# Counted photons and pumped atoms

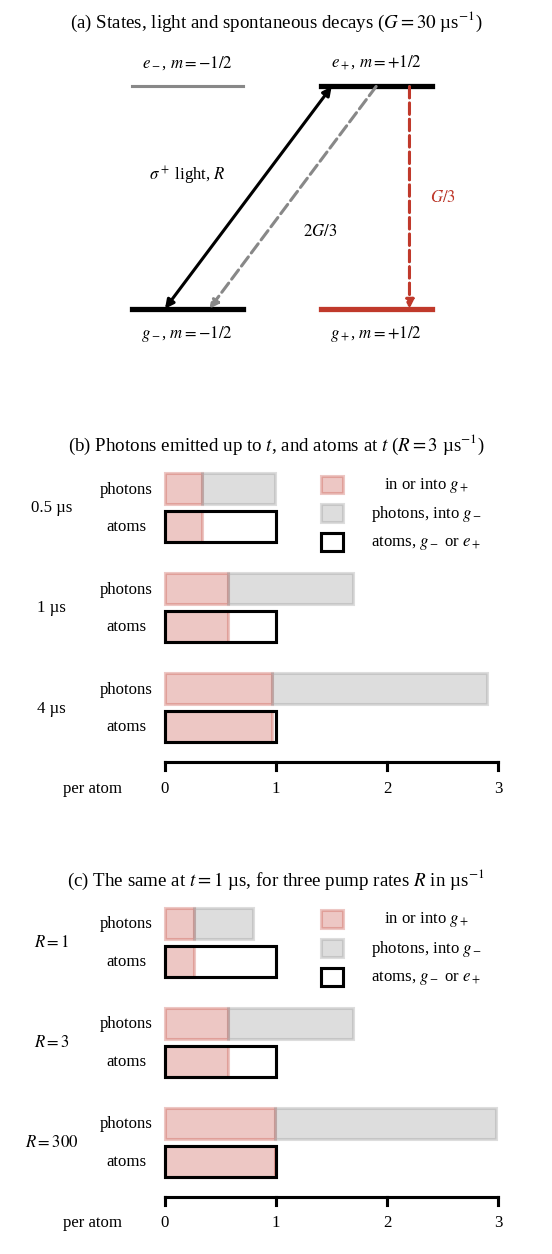

## Exercise

A model atom with two $J=1/2$ levels starts in $g_-$ and is driven by broadband $\sigma^+$ light. Atoms in $g_-$ absorb at rate $R$, and the light stimulates atoms in $e_+$ back down at the same rate. The upper state decays spontaneously at total rate $G$, only along the two dashed paths in (a). The bars in (b) and (c) follow from rate equations for the populations.

Two ideal instruments observe the sample. A photon counter registers every spontaneously emitted photon and gives $n(t)$, the mean number per atom up to time $t$. A state-selective probe gives $b(t)$, the fraction of atoms in $g_+$ at time $t$.

1. Use the pairs of bars in (b) and (c) to find a relation between $n$ and $b$. Derive it from (a). Would it survive if the light intensity varied during the pulse?
2. The white part of an atom bar doesn't separate $g_-$ from $e_+$. Use (b) to estimate the mean population of $e_+$ between 0.5 and 1 µs. What share of the atoms not yet in $g_+$ is excited? Check the share against the rates.
3. In (c), the last step in $R$ is a factor of 100. By what factor does it lengthen the mean time that an atom has spent in $e_+$ by $t=1$ µs? Why?

## Solution

**1. The relation.** In all six pairs, the red part of the photon bar ends directly above the red part of the atom bar. The $\sigma^+$ light can't excite $g_+$, because the upper level has no $m=3/2$ state. An atom therefore enters $g_+$ once and stays, and each entry releases exactly one photon. The red photons count the red atoms.

The grey photons come from the same upper state, at twice the rate of the red ones. On average they add two photons for each red one, whatever the population of $e_+$ is doing:

$$\dot b=\tfrac13Ge,\qquad \dot n=Ge\quad\Rightarrow\quad n(t)=3b(t),$$

where $e$ is the population of $e_+$. The pump rate doesn't appear, so the relation also holds for a pulse of varying intensity.

**2. The hidden population.** The counter responds to $e$ through its rate, so the growth of the photon bar gives the mean excited population:

$$\bar e=\frac{\Delta n}{G\,\Delta t}.$$

At 0.5 µs the photon bar ends level with the outline of the atom bar below it. From there to its end at 1 µs it grows by about 0.7, so

$$\bar e\approx\frac{0.7}{30\times0.5}\approx0.047.$$

The white part shrinks from about 0.67 to 0.44 in the same interval, with a mean near 0.55. The excited share is $0.047/0.55\approx0.09$.

For the check, let $a$ be the population of $g_-$. After the short initial build-up, excitation nearly balances the losses from $e_+$, so $Ra\approx(R+G)e$ and

$$\frac{e}{a+e}\approx\frac{R}{2R+G}=\frac{3}{36}\approx0.08.$$

This agrees within the reading accuracy. The probe alone would have sufficed: by part 1, $\Delta n$ can be replaced by $3\Delta b$. Two measurements of the state that no longer responds to the light reveal how many atoms were excited in between.

**3. Time spent excited.** The mean time accumulated in $e_+$ is

$$\tau_e(t)=\int_0^t e\,dt'=\frac{n(t)}{G}.$$

The factor is therefore the ratio of the two lower photon bars in (c), about $3.0/1.7\approx1.8$.

The limit comes from part 1. Since $b$ can't exceed 1, $n$ can't exceed 3, and $\tau_e$ can't exceed $3/G=0.1$ µs. At $R=300\ \mathrm{µs}^{-1}$ this allowance is almost used up by 1 µs. Such strong light keeps nearly half of the atoms still outside $g_+$ excited, but it also empties that group sooner. It compresses the emission into a shorter time without raising the final number of photons per atom.